# Error bars on the decomposition energy of a ternary oxide

A computed ternary oxide $ABO_3$ is screened as a candidate capacitor dielectric. It competes with the binary oxides $AO$ and $BO_2$, and the question is how probable it is that the ternary lies below their mixture in energy. $A$ and $B$ stand for two metals of a model system.

## Conventions

All energies are per atom, and stability is judged on the energy hull at zero temperature and zero pressure, without vibrational energy. $E_0$ is the computed formation energy of the target from the elements, and $E_k$ is that of competing phase $k$. The competing phases $k=1,\dots,C$ span a fixed facet that excludes the target. The number $f_k$ is the share of the target's atoms that goes into phase $k$, so $\sum_k f_k=1$. The decomposition energy is

$$E_d=E_0-\sum_{k=1}^{C} f_kE_k .$$

A negative $E_d$ places the target below the facet.

For $AO+BO_2\rightarrow ABO_3$, two of the five atoms come from $AO$ and three from $BO_2$. Hence $C=2$, $f_1=2/5$ and $f_2=3/5$.

An error $\delta_i$ is the computed minus the true energy. Given the computed energies, the errors are taken as jointly Gaussian with zero mean. $\Phi$ is the cumulative distribution function of the standard normal distribution.

The model has these assumed inputs:

- Each formation energy has an error of standard deviation $s=$ 80 meV per atom.
- Each pair of errors has the correlation coefficient $r=$ 0.94.
- The computed decomposition energy is $E_d=$ −45 meV per atom.

The screening rule passes a candidate if its probability of lying below the facet is at least 0.95.

## A wrong attempt

**This attempt is wrong. Its answer must not be used.**

The target lies below the facet if its true decomposition energy is negative. The computed value is known, so a standard deviation $\sigma_d$ is needed for its error. The formation energy has the standard deviation $s$, and the decomposition energy is an energy of the same compound in the same unit. The attempt therefore writes

$$\sigma_d=s \qquad\text{(wrong)}$$

and obtains

$$P_{\text{wrong}}=\Phi\!\left(-\frac{E_d}{s}\right).$$

With the model's inputs this gives **0.713, a wrong answer**. The candidate fails the screening rule.

## The symptom

Change the energy of the oxygen reference by $u$ per oxygen atom and leave all else alone. A formation energy per atom then shifts by $-x_{\mathrm O}u$, where $x_{\mathrm O}$ is the atomic fraction of oxygen. This fraction is $3/5$ in $ABO_3$, $1/2$ in $AO$ and $2/3$ in $BO_2$. The decomposition energy shifts by

$$-u\left(\frac35-\frac25\cdot\frac12-\frac35\cdot\frac23\right)=0 .$$

Suppose that $u$ were the sole source of error, with standard deviation $s_u$. The formation energy of the target would then have an error of standard deviation $3s_u/5$, while $E_d$ would have none. The wrong attempt would still assign $3s_u/5$ to $E_d$. It reports an uncertainty in a quantity that this error cannot change.

## The faulty line

The faulty line is $\sigma_d=s$. It keeps the error of the target and drops two things: the errors of the competing phases, and their covariances with the target's error.

In terms of weights, the line uses $(1,0,\dots,0)$ where the definition of $E_d$ demands $(1,-f_1,\dots,-f_C)$. The first set sums to one, so an error common to all phases survives. The second sums to zero, so such an error cancels.

## The mended derivation

**Step 1: propagate the errors.** On a fixed facet the $f_k$ follow from the compositions and carry no error. The definition of $E_d$ is linear, so

$$\delta_d=\delta_0-\sum_k f_k\delta_k=\mathbf w^{T}\boldsymbol\delta,
\qquad \mathbf w=(1,-f_1,\dots,-f_C)^T .$$

With the covariance matrix $\Sigma$ of the errors,

$$\sigma_d^2=\mathbf w^{T}\Sigma\,\mathbf w .$$

**Step 2: insert equal variances and equal correlations.** The diagonal elements of $\Sigma$ are $s^2$ and the others are $rs^2$. Its eigenvalues are $s^2(1-r)$, repeated $C$ times, and $s^2(1+Cr)$. None may be negative, which requires $-1/C\le r\le 1$.

Write $q=\sum_k f_k^2$. Since $(\sum_k f_k)^2=1$, the products with unequal indexes sum to $1-q$. The three contributions are:

- the target's variance, $s^2$;
- the variance of the mixture, $s^2[q+r(1-q)]$;
- minus twice the covariance of target and mixture, $-2rs^2$.

Their sum is

$$\sigma_d^2=s^2\,[1+q+r(1-q)-2r]=s^2(1-r)(1+q).$$

At $r=1$ it vanishes, as it must for an error common to all phases.

**Step 3: find the probability.** The true decomposition energy is $E_d-\delta_d$. It is negative if $\delta_d>E_d$. A linear combination of jointly Gaussian errors is Gaussian, so for $\sigma_d>0$

$$P=1-\Phi\!\left(\frac{E_d}{\sigma_d}\right)=\Phi\!\left(-\frac{E_d}{\sigma_d}\right).$$

This is the probability of lying below the chosen facet. Stability also requires the target to lie below every other mixture of competing phases at its composition. $P$ is therefore an upper bound on the probability of stability.

## The size of the error

For the model reaction $1+q=$ 1.52, and the scatter of the decomposition energy is

$$\sigma_d=s\sqrt{(1-r)(1+q)},$$

which gives 24.2 meV per atom. The wrong attempt used 80 meV per atom, too large by a factor of 3.31.

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Standard deviation of $E_d$ (meV per atom) | 80 | 24.2 |
| Probability of lying below the facet | 0.713 | 0.969 |
| Probability of lying above the facet | 0.287 | 0.0313 |
| Highest $E_d$ that passes (meV per atom) | −132 | −39.7 |

The last row follows from $E_d\le -z\sigma_d$, where $\Phi(z)=$ 0.95, so that $z=$ 1.64. The mended calculation passes the candidate that the wrong attempt rejected. The slip overstates the probability of lying above the facet by a factor of 9.18.

For a computed $E_d$ of the same size but positive sign, $\Phi(-x)=1-\Phi(x)$ exchanges the two probability rows. The slip then makes a candidate above the facet look too promising.

## When the slip changes direction

The two standard deviations agree if $(1-r)(1+q)=1$, that is, at

$$r^*=\frac{q}{1+q}.$$

Above $r^*$ the formation-energy error is larger than the error in $E_d$; below $r^*$ it is smaller. With $s$ and $E_d$ unchanged, the model gives:

| Correlation $r$ | $\sigma_d$ (meV per atom) | $P$ |
|---:|---:|---:|
| 0 | 98.6 | 0.676 |
| 0.342 | 80 | 0.713 |
| 0.94 | 24.2 | 0.969 |

The first row shows that including the errors of the binary oxides is not enough. If their correlation with the target's error is left out, the estimate moves further from the mended value than the wrong attempt did. The screening calculation therefore needs the covariances, or the scatter of the decomposition energies themselves.

The mended probability reaches the threshold of the screening rule only at $r=$ 0.923. The figure shows $P$ and the wrong attempt's value against the correlation coefficient for the model reaction, with $s=$ 80 meV per atom and $E_d=$ −45 meV per atom held fixed. The wrong attempt ignores $r$, so its line is flat and meets the mended curve only at $r^*$.

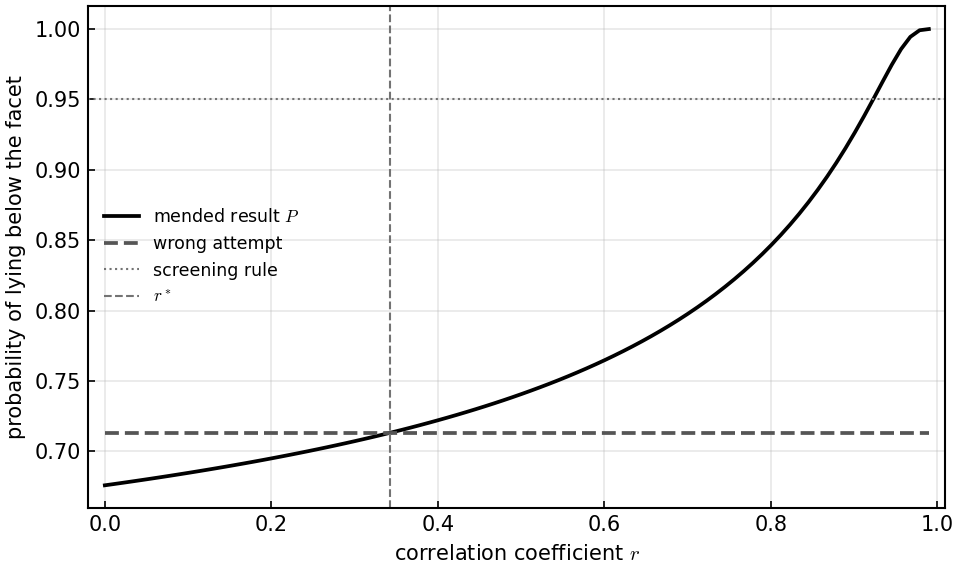

